# Counting lost close pairs in tilted cells

Rounding fractional coordinates can select the wrong periodic image. The curves give the exact geometric failure rate for uniformly distributed separations in cells with equal in-plane sides $a$, angle $\gamma$ and, in 3D, a perpendicular third vector of length at least $a$. Next, we test correlated electrons.

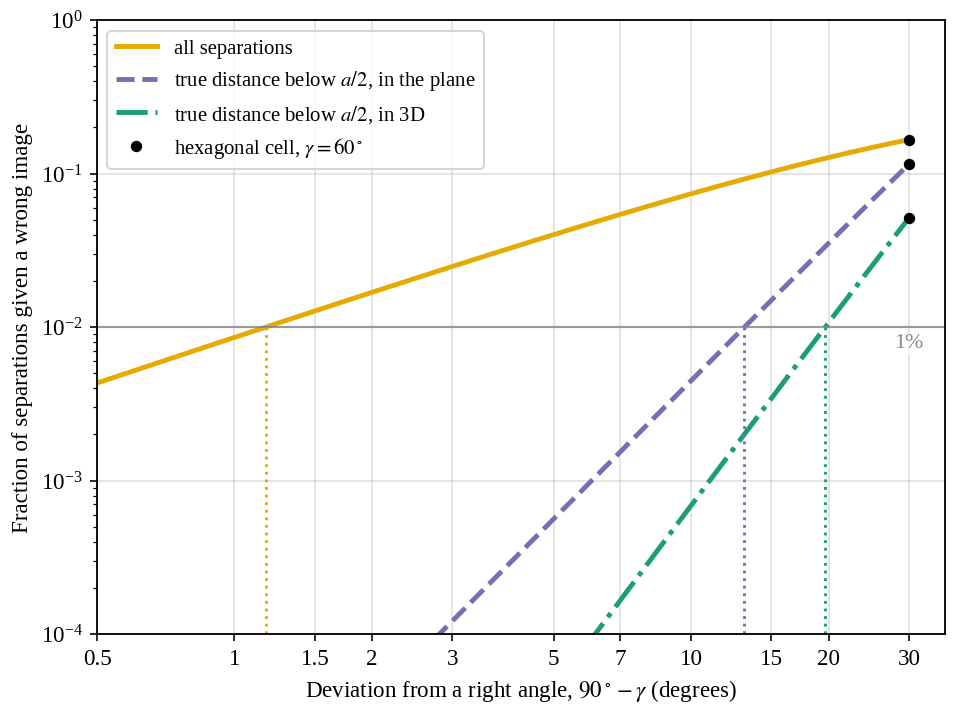

## Use the straight line to set the sampling

Lay a ruler along the green curve: it stays almost straight up to the hexagonal point. With $\delta=90^\circ-\gamma$ in radians, its small-tilt law,

$$f_{3D}\approx\tfrac34\delta^4,$$

is within 10% over the whole drawn range, up to 30°. The yellow curve bends earlier; its law, $\delta/2$, keeps that accuracy only to about 5.5°.

Run variational Monte Carlo at tilts of 30°, 20° and 10°, using nine-image distances in the trial function. Afterwards, recompute each separation by rounding and count the failures among pairs closer than $a/2$.

Read green at 10°: 100 expected failures need roughly $1.4\times10^5$ independent close pairs. Halving the tilt would need 16 times more, so stop there.

Lost pairs lie near the cutoff. If an isotropic pair distribution rises towards $a/2$, the counts should therefore land above green.